# Inward reach of an edge disturbance in a showerhead reactor

I want to know how far a wrong concentration at the rim of a showerhead gap is felt towards the axis. My answer will be an exponential $e^{-m(R-r)}$ with $m$ fixed by a quadratic, together with bounds that show in what sense it holds when $mR$ is large.

## Premises and conventions

The gap is the space between two parallel discs, showerhead above and wafer below, with $0\le r\le R$ and height $H$. I take the radial coordinate $r$ and the gas velocity as positive outwards. I assume:

1. The flow is steady and axisymmetric, and the gas density is uniform. Gas enters through the whole showerhead face at normal speed $V>0$ and leaves at the rim.
2. The reactant is dilute. Its consumption does not alter the gas flow, and its diffusion coefficient $D>0$ is constant.
3. The gap is well mixed across its height: the reactant concentration $c$ depends on $r$ alone.
4. The total reactant flux through the showerhead face, convection and diffusion together, is $Vc_{\rm in}$ per unit area, with $c_{\rm in}$ uniform.
5. The wafer consumes reactant at the rate $kc$ per unit area, with uniform $k\ge 0$. There is no reaction in the gas.
6. The concentration is finite on the axis. At $r=R$ it is held at a value that differs from the one the undisturbed reactor would have.

## Gas flow

Let $U(r)$ be the radial velocity averaged over the height. The gas injected inside radius $r$ leaves through the cylinder of radius $r$:

$$\pi r^2V=2\pi rH\,U(r)\quad\Longrightarrow\quad U(r)=\frac{Vr}{2H}.$$

Since $c$ does not vary with height, the convective flux through the cylinder needs this average alone, whatever the velocity profile across the gap.

## Reactant balance

The outward reactant flow per unit length of circumference is $H(Uc-Dc')$, where a prime means $d/dr$. For a ring between $r$ and $r+dr$, net outflow equals supply minus consumption. Division by the ring area gives

$$\frac1r\frac{d}{dr}\Big[rH\,(Uc-Dc')\Big]=Vc_{\rm in}-kc.$$

I expand the convective part with $rHU=Vr^2/2$:

$$\frac1r\frac{d}{dr}\Big(\frac{Vr^2}{2}c\Big)=Vc+\frac{Vr}{2}c'.$$

The term $Vc$ is the dilution by freshly injected gas. The balance becomes

$$DH\Big(c''+\frac{c'}{r}\Big)-\frac{Vr}{2}c'-(V+k)c+Vc_{\rm in}=0.$$

A uniform concentration satisfies it if

$$c_0=\frac{V}{V+k}\,c_{\rm in}.$$

This is the undisturbed state. I write $c=c_0+\delta$. The balance is linear, so the disturbance obeys

$$DH\Big(\delta''+\frac{\delta'}{r}\Big)-\frac{Vr}{2}\delta'-(V+k)\delta=0. \tag{1}$$

No term in $\delta^2$ was dropped. The size of $\delta$ is limited by the dilute premise.

## The quadratic for $m$

Near the rim I try $\delta\propto e^{-m(R-r)}$, for which $\delta'=m\delta$ and $\delta''=m^2\delta$. I set $r=R$ in the coefficients. The curvature term $\delta'/r$ is then smaller than $\delta''$ by the factor $1/(mR)$, and I drop it. What remains is

$$DH\,m^2-\frac{VR}{2}\,m-(V+k)=0. \tag{2}$$

The product of the two roots is $-(V+k)/(DH)<0$, so one is positive and one negative. The positive root is

$$m=\frac{VR/2+\sqrt{(VR/2)^2+4DH(V+k)}}{2DH}. \tag{3}$$

It describes a disturbance that shrinks inwards. Two steps still lack a proof: the choice of the positive root, and the replacement of variable coefficients by their values at the rim. I now supply both from equation (1) itself.

## The solution that is finite on the axis

With $x=Vr^2/(4DH)$ and $a=1+k/V$, equation (1) turns into

$$x\frac{d^2\delta}{dx^2}+(1-x)\frac{d\delta}{dx}-a\,\delta=0.$$

I insert $\delta=\sum_n C_nx^n$ and collect the powers of $x$:

$$(n+1)^2C_{n+1}=(n+a)\,C_n.$$

The series is Kummer's function,

$$\delta(r)=\delta(0)\,M(a,1,x),\qquad M(a,1,x)=\sum_{n=0}^{\infty}\frac{a(a+1)\cdots(a+n-1)}{(n!)^2}\,x^n. \tag{4}$$

The second independent solution contains $\ln x$ and diverges on the axis, so premise 6 removes it. Every coefficient in (4) is positive because $a\ge1$. Hence $|\delta|$ grows from the axis to the rim, which means that the disturbance decays inwards.

## An equation for the local decay rate

I define

$$q(r)=\frac{\delta'(r)}{\delta(r)},\qquad A=\frac{V}{2DH},\qquad B=\frac{V+k}{DH}.$$

By (4), $q\ge0$, and $q\to0$ on the axis. Since $\delta''/\delta=q'+q^2$, equation (1) gives

$$q'=F(r,q),\qquad F(r,y)=B+\Big(Ar-\frac1r\Big)y-y^2. \tag{5}$$

Because $k\ge0$, the constants satisfy $A\le B/2$. I shall use this below.

**Comparison step.** Suppose $y_1$ and $y_2$ are bounded near the axis and satisfy $y_1'\ge F(r,y_1)$ and $y_2'\le F(r,y_2)$. Their difference $e=y_1-y_2$ obeys

$$e'\ge\Big(Ar-\frac1r-y_1-y_2\Big)e.$$

I multiply by the positive factor

$$\mu(r)=r\exp\int_0^r(y_1+y_2-A\rho)\,d\rho,$$

and find $(\mu e)'\ge0$. Since $\mu e\to0$ on the axis, $e\ge0$ for all $r$. So $y_1\ge y_2$.

## Upper bound on the decay rate

Let $m(r)$ be the positive root of the quadratic at a general radius,

$$m(r)^2-Ar\,m(r)-B=0. \tag{6}$$

At $r=R$ this is equation (2) divided by $DH$, so $m(R)=m$. Insertion into $F$ gives

$$F(r,m(r))=-\frac{m(r)}{r}<0.$$

Differentiation of (6) gives

$$m'(r)=\frac{A\,m(r)}{2m(r)-Ar}.$$

From (6), $m(r)\,[m(r)-Ar]=B>0$, so $m(r)>Ar$ and the denominator exceeds $m(r)$. Therefore

$$0<m'(r)<A. \tag{7}$$

Thus $m'>F(r,m)$. The comparison step with $y_1=m(r)$ and $y_2=q$ yields

$$q(r)\le m(r).$$

## Lower bound on the decay rate

Let $v(r)$ be the positive root of a slightly altered quadratic,

$$v^2+\Big(\frac2r-Ar\Big)v-B=0. \tag{8}$$

It tends to zero on the axis as $Br/2$. With (8) I eliminate $B$ from $F$ and obtain

$$F(r,v)=\frac{v}{r}.$$

Differentiation of (8) gives

$$v'=\frac{(A+2/r^2)\,v}{2v+2/r-Ar}.$$

The denominator is the square root of the discriminant of (8). With $A\le B/2$,

$$\sqrt{\Big(Ar-\frac2r\Big)^2+4B}\;\ge\;\sqrt{\Big(Ar-\frac2r\Big)^2+4\,(Ar)\,\frac2r}=Ar+\frac2r=r\Big(A+\frac{2}{r^2}\Big).$$

Hence $v'\le v/r=F(r,v)$. The comparison step with $y_1=q$ and $y_2=v$ yields

$$q(r)\ge v(r).$$

To compare the two bounds I divide (6) by $m(r)$ and (8) by $v$, and subtract:

$$\big(m(r)-v\big)\Big(1+\frac{B}{m(r)\,v}\Big)=\frac2r.$$

The second bracket exceeds 1, so $0<m(r)-v<2/r$. Altogether

$$m(r)-\frac2r<q(r)\le m(r). \tag{9}$$

At the rim this reads

$$1-\frac{2}{mR}<\frac{q(R)}{m}\le1.$$

The local decay rate at the rim therefore tends to the positive root of (2) as $mR\to\infty$.

## From the decay rate to the profile

Let $s=R-r$ be the distance from the rim. The definition of $q$ integrates to

$$\frac{\delta(r)}{\delta(R)}=\exp\Big(-\int_r^Rq(\rho)\,d\rho\Big).$$

For one side I use $q(\rho)\le m(\rho)\le m$. For the other I use (9) together with $m(\rho)\ge m-A(R-\rho)$, which follows from (7). The integrals are elementary:

$$e^{-ms}\;\le\;\frac{\delta(r)}{\delta(R)}\;\le\;e^{-ms}\Big(\frac Rr\Big)^2e^{As^2/2}. \tag{10}$$

Now I fix the number of decay lengths, $\xi=ms$. Since $m>AR$, the last exponent is below $\xi^2/(2mR)$. The ratio $R/r$ equals $1/[1-\xi/(mR)]$. Both correction factors tend to 1 as $mR\to\infty$, so

$$\boxed{\;\delta(r)\simeq\delta(R)\,e^{-m(R-r)},\qquad DHm^2-\frac{VR}{2}m-(V+k)=0,\quad m>0\;}$$

for $mR\gg1$ and a fixed number of decay lengths from the rim. At finite $mR$ the left side of (10) tells me the direction of the error: the exponential does not overstate the disturbance.

**Check without reaction.** For $k=0$, $a=1$ and the series (4) sums to $e^x$. Then

$$\frac{\delta(r)}{\delta(R)}=\exp\Big[-\frac{V(R^2-r^2)}{4DH}\Big],\qquad q(r)=Ar.$$

Equation (8) with $A=B/2$ also has the positive root $v=Ar$, so the lower bound is attained in this case.

## What shortens the reach

I differentiate (2) at fixed $R$ and $H$, and write $\Delta=2DHm-VR/2$, which is the positive square root in (3):

$$\frac{\partial m}{\partial V}=\frac{Rm/2+1}{\Delta}>0,\qquad \frac{\partial m}{\partial k}=\frac1\Delta>0,\qquad \frac{\partial m}{\partial D}=-\frac{Hm^2}{\Delta}<0.$$

Faster injection and faster surface consumption both confine the disturbance to the rim. Faster diffusion carries it further inwards.

## Illustration: TiN deposition

I take a model reactor for TiN at 5 Torr with a gap of 10 mm. The growth rate is assumed to be proportional to the flux $kc$ of a single limiting titanium precursor, so a relative error in $c$ is the same relative error in growth rate. The other parameters are assumed too:

- showerhead radius $R=$ 200 mm,
- injection speed $V=$ 3 cm/s,
- surface rate constant $k=$ 10 cm/s,
- precursor diffusion coefficient 500 cm²/s at 1 Torr and process temperature.

With $D$ inversely proportional to pressure at fixed temperature, as kinetic theory gives for a dilute gas, $D=$ 100 cm²/s at the process pressure.

I multiply (2) by $R^2/(DH)$ to get a quadratic for the pure number $mR$:

$$(mR)^2-\frac{VR^2}{2DH}(mR)-\frac{(V+k)R^2}{DH}=0.$$

The coefficients are $VR^2/(2DH)=$ 6 and $(V+k)R^2/(DH)=$ 52. The positive root is $mR=$ 10.8, so $m=$ 54.1 m⁻¹ and the decay length is $1/m=$ 18.5 mm, which is longer than the gap height.

The well-mixed gap remains a premise of the model. The wafer flux $kc$ requires a vertical gradient $kc/D$ at the surface. If that gradient extended over the full gap, it would change $c$ by the fraction $kH/D=$ 0.100.

Suppose the growth rate at the rim is 10 % too high, and I ask where the excess has dropped to 1 %. The exponential gives

$$s=\frac1m\ln\frac{\delta(R)}{\delta(r)},$$

which is 42.6 mm. By (10) this is a lower bound on the reach in the model. The right side of (10) gives the upper bound 61.4 mm. Solving $M(a,1,x)$ from (4) for the same drop gives 49.9 mm, which lies between the two.

The relative disturbance $\delta(r)/\delta(R)$ is plotted on a logarithmic scale against the distance $s=R-r$ from the rim, with $R=$ 200 mm, $H=$ 10 mm, $V=$ 3 cm/s, $k=$ 10 cm/s and $D=$ 100 cm²/s held fixed. The full solution runs between the exponential and the upper bound of (10), and all three separate as $s$ grows. Their crossings with the horizontal line at 0.1 are the three distances just given.

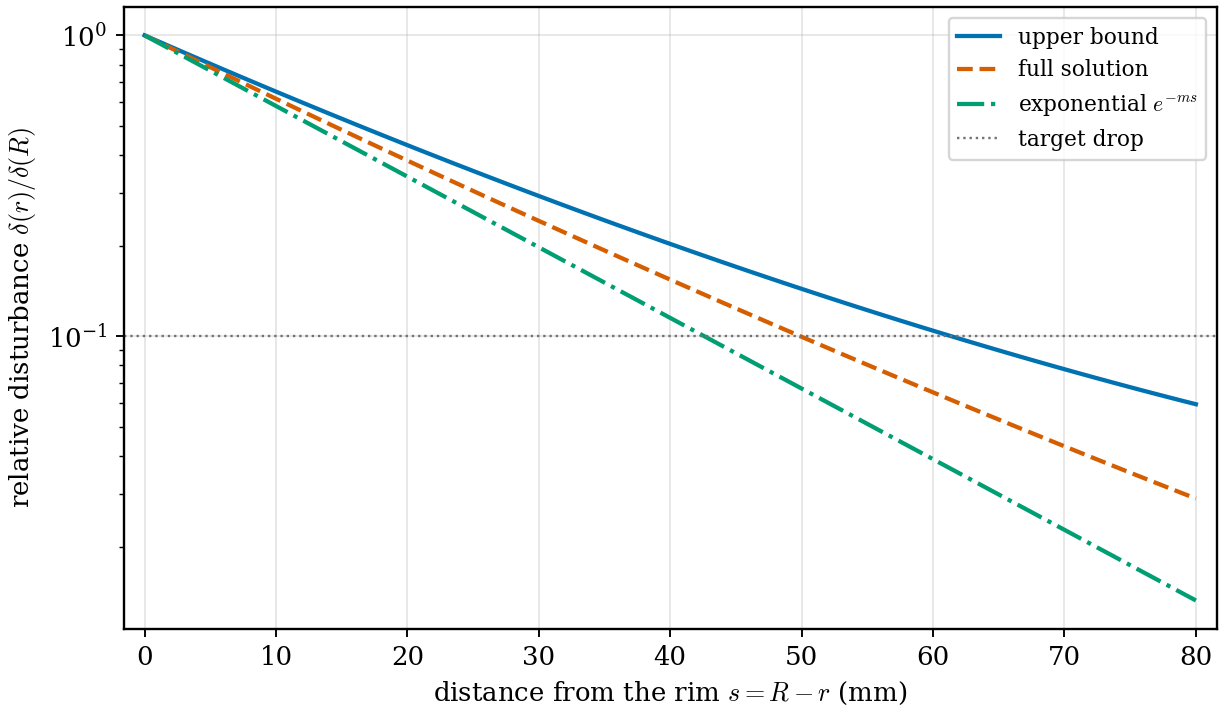

For this model reactor the edge excess thus stays above 1 % over an outer ring 49.9 mm wide. The simple exponential puts the width at 42.6 mm, lower by 14.6 %.